## Reciprocity of molecular transmission probabilities

A conical reducer joins a port of diameter 200 mm to a port of diameter 100 mm, and $\mathrm{N_2}$ passes through it without collisions between molecules. A molecule entering the wide port and one entering the narrow port have different chances of getting through. The two chances are tied together by the port areas, whatever the shape of the duct.

### Conventions and statement

The duct is a region of finite volume $V$, bounded by a wall at rest and by two flat ports of areas $A_1$ and $A_2$. The unit normal $\mathbf n$ points into the duct at every boundary point. Molecules move independently and in straight lines between wall encounters. A molecule that reaches a port from inside has left; if it comes back, that is a new entry.

The state of a molecule is $c=(\mathbf v,q)$, with velocity $\mathbf v$ and internal state $q$, which for $\mathrm{N_2}$ includes the rotation. The symbol $\int dc$ means integration over $\mathbf v$ and summation over $q$. The time-reversed state is $\bar c=(-\mathbf v,\bar q)$. It has the same energy $\mathcal E$, and $d\bar c=dc$.

The wall and the gas outside both ports have one temperature $T$. The normalised equilibrium distribution is

$$g(c)\propto e^{-\mathcal E(c)/k_BT},\qquad \int g(c)\,dc=1,\qquad g(\bar c)=g(c). \tag{1}$$

At number density $n$, the equilibrium gas sends $n\nu$ molecules per unit area and time through a plane from one side. For molecular mass $m$,

$$\nu=\int_{\mathbf v\cdot\mathbf n>0}(\mathbf v\cdot\mathbf n)\,g(c)\,dc=\int_0^\infty v_n\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_n^2/2k_BT}\,dv_n=\sqrt{\frac{k_BT}{2\pi m}} . \tag{2}$$

**Transmission probability.** $W_{ij}$ is the probability that a molecule entering port $i$ finally leaves through port $j$. The entry point is uniform over the port, and the entry state has the density $(\mathbf v\cdot\mathbf n)\,g(c)/\nu$. Since $g$ is isotropic in $\mathbf v$, the entry directions follow the cosine law: the probability per solid angle is $\cos\theta/\pi$.

**Wall law.** A molecule that strikes the wall at $\mathbf x$ in state $c'$ leaves at once from the same point, in a state within $dc$ with probability $R_{\mathbf x}(c'\to c)\,dc$. Detailed balance requires

$$|\mathbf v'\cdot\mathbf n|\,g(c')\,R_{\mathbf x}(c'\to c)=|\mathbf v\cdot\mathbf n|\,g(c)\,R_{\mathbf x}(\bar c\to\bar c'). \tag{3}$$

For mirror reflection, $R_{\mathbf x}$ contains a delta function, and (3) is then an equality of measures. A wall that captures no molecules also satisfies

$$\int R_{\mathbf x}(c'\to c)\,dc=1. \tag{4}$$

**Result.** Under these premises,

$$\boxed{A_1W_{12}=A_2W_{21}}$$

### First derivation: counting molecules in equilibrium

This route follows no individual path. It fills the duct with equilibrium gas, marks the molecules that enter later, and waits.

**Step 1: the wall leaves equilibrium unchanged.** Integrate (3) over the incoming states $c'$ and apply (4) to the reversed process:

$$\int|\mathbf v'\cdot\mathbf n|\,g(c')\,R_{\mathbf x}(c'\to c)\,dc'=|\mathbf v\cdot\mathbf n|\,g(c)\int R_{\mathbf x}(\bar c\to\bar c')\,dc'=|\mathbf v\cdot\mathbf n|\,g(c). \tag{5}$$

The flux returned by the wall is thus the equilibrium flux, state by state.

**Step 2: a stationary state.** Let gas of the same density $n$ stand outside both ports and let the duct be filled with the distribution $n\,g(c)$ at time $0$. This distribution is uniform in space, so free flight does not change it. By (5) the wall does not change it, and the ports supply just the entering flux that it needs. It therefore persists. Because $g(\bar c)=g(c)$, the mean rate at which molecules leave through port $j$ is $n\nu A_j$ at all times.

**Step 3: separate new molecules from old ones.** Mark each molecule that enters after time $0$. Let $W_{ij}(t)$ be the probability that a molecule entering port $i$ leaves through port $j$ within a time $t$ of its entry. Port $i$ admits molecules at the constant rate $n\nu A_i$. Adding up all entry times between $0$ and $t$, the marked molecules leave through port $j$ at the mean rate $n\nu\sum_iA_iW_{ij}(t)$. The unmarked ones supply the rest:

$$u_j(t)=n\nu\Big[A_j-\sum_iA_iW_{ij}(t)\Big]\ge0. \tag{6}$$

The function $W_{ij}(t)$ cannot decrease with $t$, so $u_j(t)$ cannot increase. The unmarked molecules were all in the duct at time $0$, and their mean number was $nV$. Hence

$$\int_0^\infty u_j(t)\,dt\le nV .$$

A non-negative, non-increasing function with a finite integral tends to zero. Since $W_{ij}(t)\to W_{ij}$, equation (6) gives, for each port,

$$\sum_iA_iW_{ij}=A_j. \tag{7}$$

**Step 4: no molecule stays forever.** Sum (7) over $j$:

$$A_1(W_{11}+W_{12})+A_2(W_{21}+W_{22})=A_1+A_2 .$$

Neither bracket can exceed 1, so both equal 1. In particular $W_{22}=1-W_{21}$.

**Step 5: the result.** Equation (7) for $j=2$ reads $A_1W_{12}+A_2W_{22}=A_2$. Inserting $W_{22}=1-W_{21}$ leaves

$$A_1W_{12}=A_2W_{21}.\qquad\blacksquare$$

### Second derivation: reversing each path

This route needs no filled duct and no stationary state. It writes $W_{12}$ as a sum over paths and turns each path around.

**Step 1: the sum over paths.** Let $W_{12}^{(k)}$ be the part of $W_{12}$ due to molecules that strike the wall exactly $k$ times. Such a molecule enters at $\mathbf x_0$ on port 1 in state $c_0$, strikes the wall at $\mathbf x_1,\dots,\mathbf x_k$, leaves these points in states $c_1,\dots,c_k$, and crosses port 2 at $\mathbf x_{k+1}$. Each $\mathbf x_{j+1}$ is the first boundary point on the ray from $\mathbf x_j$ along $\mathbf v_j$. With $\mathbf n_j$ the normal at $\mathbf x_j$,

$$\nu A_1W_{12}^{(k)}=\int|\mathbf v_0\cdot\mathbf n_0|\,g(c_0)\,dS_0\,dc_0\prod_{j=1}^{k}R_{\mathbf x_j}(c_{j-1}\to c_j)\,dc_j , \tag{8}$$

where the integral covers all paths of this kind. The factor $A_1$ comes from the uniform entry density $1/A_1$, and $\nu$ from the normalisation of the entry states.

**Step 2: free flight.** Take a thin parallel beam with velocity $\mathbf v_j$ that leaves the surface element $dS_j$ and lands on $dS_{j+1}$. Its cross-section is the projection of either element on the plane normal to $\mathbf v_j$. Multiplying both projections by the speed gives

$$|\mathbf v_j\cdot\mathbf n_j|\,dS_j=|\mathbf v_j\cdot\mathbf n_{j+1}|\,dS_{j+1}. \tag{9}$$

**Step 3: pass the weight along the path.** Apply (9) to the first flight and (3) to the first wall encounter:

$$\begin{aligned}
|\mathbf v_0\cdot\mathbf n_0|\,g(c_0)\,dS_0\,R_{\mathbf x_1}(c_0\to c_1)
&=|\mathbf v_0\cdot\mathbf n_1|\,g(c_0)\,dS_1\,R_{\mathbf x_1}(c_0\to c_1)\\
&=|\mathbf v_1\cdot\mathbf n_1|\,g(c_1)\,dS_1\,R_{\mathbf x_1}(\bar c_1\to\bar c_0).
\end{aligned}$$

The weight in front of $R$ has its original form, with every index raised by one. Repeat this for each later encounter, then use (9) for the last flight. Equation (8) becomes

$$\nu A_1W_{12}^{(k)}=\int|\mathbf v_k\cdot\mathbf n_{k+1}|\,g(c_k)\,dS_{k+1}\,dc_k\prod_{j=1}^{k}R_{\mathbf x_j}(\bar c_j\to\bar c_{j-1})\,dc_{j-1}. \tag{10}$$

**Step 4: read the path backwards.** Take the reversed states $\bar c_j$ as integration variables; this changes neither $g$ nor the measure. The right side of (10) then describes a molecule that enters port 2 at $\mathbf x_{k+1}$ in state $\bar c_k$, strikes the wall at $\mathbf x_k,\dots,\mathbf x_1$, and leaves through port 1. A straight segment that is free of obstacles one way is free the other way, so the reversed paths are all the $k$-collision paths from port 2 to port 1. Therefore

$$A_1W_{12}^{(k)}=A_2W_{21}^{(k)}\qquad(k=0,1,2,\dots). \tag{11}$$

All terms are non-negative, and summing over $k$ gives

$$A_1W_{12}=A_2W_{21}.\qquad\blacksquare$$

Equation (11) says more than the boxed result: the equality holds for each number of wall encounters. A path and its reverse also have the same segments and speeds, hence the same duration. Restricting (8) to paths of duration at most $t$ therefore gives $A_1W_{12}(t)=A_2W_{21}(t)$.

### The conical reducer

For the reducer $A_2/A_1=1/4$, so $W_{12}=W_{21}/4$. Since $W_{21}\le1$, no wall that obeys the premises can raise $W_{12}$ above $1/4$.

The values themselves need a length and a wall law. Take an assumed length of 150 mm and an assumed diffuse wall, $R_{\mathbf x}(c'\to c)=|\mathbf v\cdot\mathbf n|\,g(c)/\nu$. Inserting this into (3) makes both sides equal to $|\mathbf v'\cdot\mathbf n|\,g(c')\,|\mathbf v\cdot\mathbf n|\,g(c)/\nu$, so detailed balance holds.

**Direct flights.** Consider two coaxial parallel discs of radii $a$ and $b$ at distance $d$. By the cosine law, a molecule from a point of one disc reaches the element $dS'$ of the other with probability $d^2dS'/(\pi r^4)$, where $r$ is the distance between the points. Integrate over both discs and call the result $\pi G$. The angular integral leaves

$$G=\int_0^a\!\!\int_0^b\frac{4\rho s\,d^2(\rho^2+s^2+d^2)}{[(\rho^2+s^2+d^2)^2-4\rho^2s^2]^{3/2}}\,ds\,d\rho .$$

This equals

$$G(a,b,d)=\tfrac12\Big[a^2+b^2+d^2-\sqrt{(a^2+b^2+d^2)^2-4a^2b^2}\Big], \tag{12}$$

because the function in (12) vanishes at $a=0$ and at $b=0$, and its mixed derivative $\partial^2G/\partial a\,\partial b$ is the integrand at $\rho=a$, $s=b$. Its symmetry in $a$ and $b$ is equation (11) for $k=0$.

How does the chance of crossing the reducer without striking the wall depend on its length? The plot shows this chance from each port, calculated from (12) with the port diameters held at 200 mm and 100 mm. Both probabilities fall as the reducer gets longer, but their vertical separation on the logarithmic scale stays the same, because $W_{12}^{(0)}/W_{21}^{(0)}=A_2/A_1$ at every length.

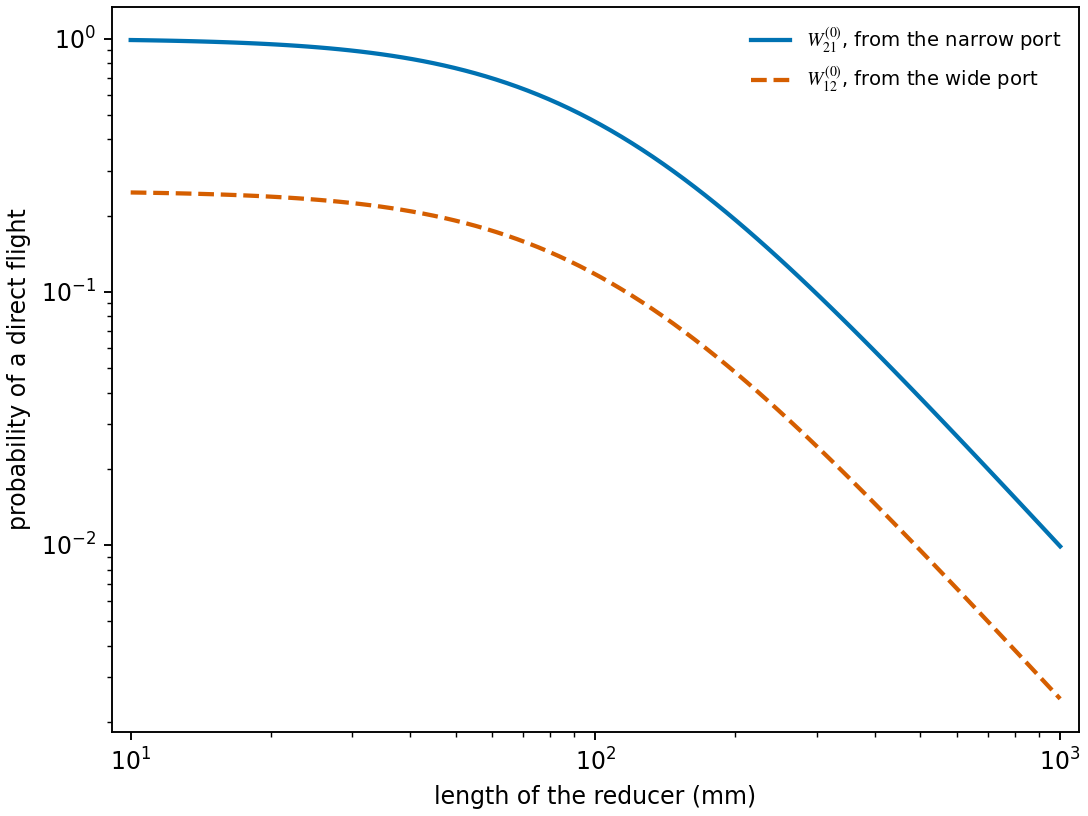

**Wall encounters.** Cut the cone into $M=$ 60 rings of equal height by cross-sections $0,\dots,M$, with port 1 at $0$ and port 2 at $M$. Let $r_i$ be the radius of cross-section $i$, and $G_{ij}$ the value of (12) for cross-sections $i$ and $j$, so that $G_{ii}=r_i^2$. Ring $i$ lies between cross-sections $i$ and $i+1$. The cone is convex, so a line from port 2 that crosses section $i+1$ either hits ring $i$ or crosses section $i$. Divided by $\pi$, the areas for direct exchange between ring $i$ and the ports are

$$e_i^{(2)}=G_{i+1,M}-G_{i,M},\qquad e_i^{(1)}=G_{i,0}-G_{i+1,0}.$$

Let $\pi a_i$ be the area of ring $i$ and $\pi E_{ij}$ the area for direct exchange between rings $i$ and $j$. The same subtraction for two rings, and for the flights that leave one ring through its two end sections, gives

$$P_{ij}\equiv a_i\delta_{ij}-E_{ij}=G_{ij}+G_{i+1,j+1}-G_{i+1,j}-G_{i,j+1}.$$

Let $w_i$ be the probability that a molecule leaving ring $i$ ends at port 2, taken as constant on the ring. It satisfies $a_iw_i=e_i^{(2)}+\sum_jE_{ij}w_j$, which is $Pw=e^{(2)}$. Then

$$r_0^2\,W_{12}=G_{0M}+\sum_ie_i^{(1)}w_i . \tag{13}$$

Exchanging the labels of the ports gives $W_{21}$ from a separate linear system.

| Quantity | From port 1 | From port 2 |
|---|---|---|
| Port area (cm²) | 314 | 78.5 |
| Transmission probability | 0.200 | 0.800 |
| Area × probability (cm²) | 62.8 | 62.8 |

Halving the number of rings changes $W_{12}$ by a relative amount of 2 × 10⁻⁴.

**One conductance.** Let the gas outside the ports have densities $n_1$ and $n_2$ at the common temperature. The net number of molecules passing from side 1 to side 2 per unit time is

$$\nu\,(n_1A_1W_{12}-n_2A_2W_{21})=C\,(n_1-n_2),\qquad C=\nu A_1W_{12}=\nu A_2W_{21}.$$

The reducer thus has a single conductance for both directions. For $\mathrm{N_2}$ with $m=$ 28.01 amu at 293 K, this model gives $C=$ 0.739 m³/s.

### What each route assumes

Both routes assume independent molecules, a common temperature, and entry with the uniform equilibrium flux. They differ in what they ask of the wall and of the duct.

**The counting route** uses detailed balance only through its consequence (5): the wall must return the equilibrium flux. It also needs normalisation (4), because capture would upset the stationary state, and a finite volume, because the initial filling must run out. The last step needs exactly two ports. For three ports of equal area, the values $W_{12}=W_{23}=W_{31}=1$, with all others zero, satisfy (7) and conserve molecules, yet $W_{12}\ne W_{21}$. Balance of the totals does not fix the pairs.

**The path route** needs the full detailed balance (3) at every wall point. It uses neither (4) nor a finite volume, and it nowhere counts the ports. Equation (11) therefore holds for each pair of ports in a duct with any number of them. It also holds when the wall captures molecules, provided that the kernel for the surviving molecules obeys (3).

A diffuse wall that releases a fraction $\sigma(\mathbf x)$ of the arriving molecules and keeps the rest is such a case: its kernel is $\sigma(\mathbf x)\,|\mathbf v\cdot\mathbf n|\,g(c)/\nu$, and the factor $\sigma(\mathbf x)$ stands on both sides of (3). Let the capture probability $1-\sigma$ fall linearly along the axis from an assumed 0.2 at the wide port to zero at the narrow one. With $\sigma_i$ the value at the middle of ring $i$, the ring equations become

$$a_iw_i=e_i^{(2)}+\sum_jE_{ij}\sigma_jw_j,\qquad r_0^2\,W_{12}=G_{0M}+\sum_ie_i^{(1)}\sigma_iw_i .$$

They give $W_{12}=$ 0.176 and $W_{21}=$ 0.704. Both are lower than without capture, and their ratio is still $A_2/A_1$, although the capturing surface is concentrated near one port.

**The entry condition** is needed by both routes. Replace it by uniform beams parallel to the axis, with the diffuse wall free of capture. From the narrow port each molecule flies straight through, so the transmission is 1. From the wide port a fraction $A_2/A_1$ flies straight through. The rest strikes the cone, and part of it still reaches port 2, since port 2 is visible from each wall point. The transmission from the wide port is then 0.382, which exceeds $A_2/A_1$, and the products of area and probability are no longer equal. Reciprocity thus belongs to the duct together with the equilibrium entry flux.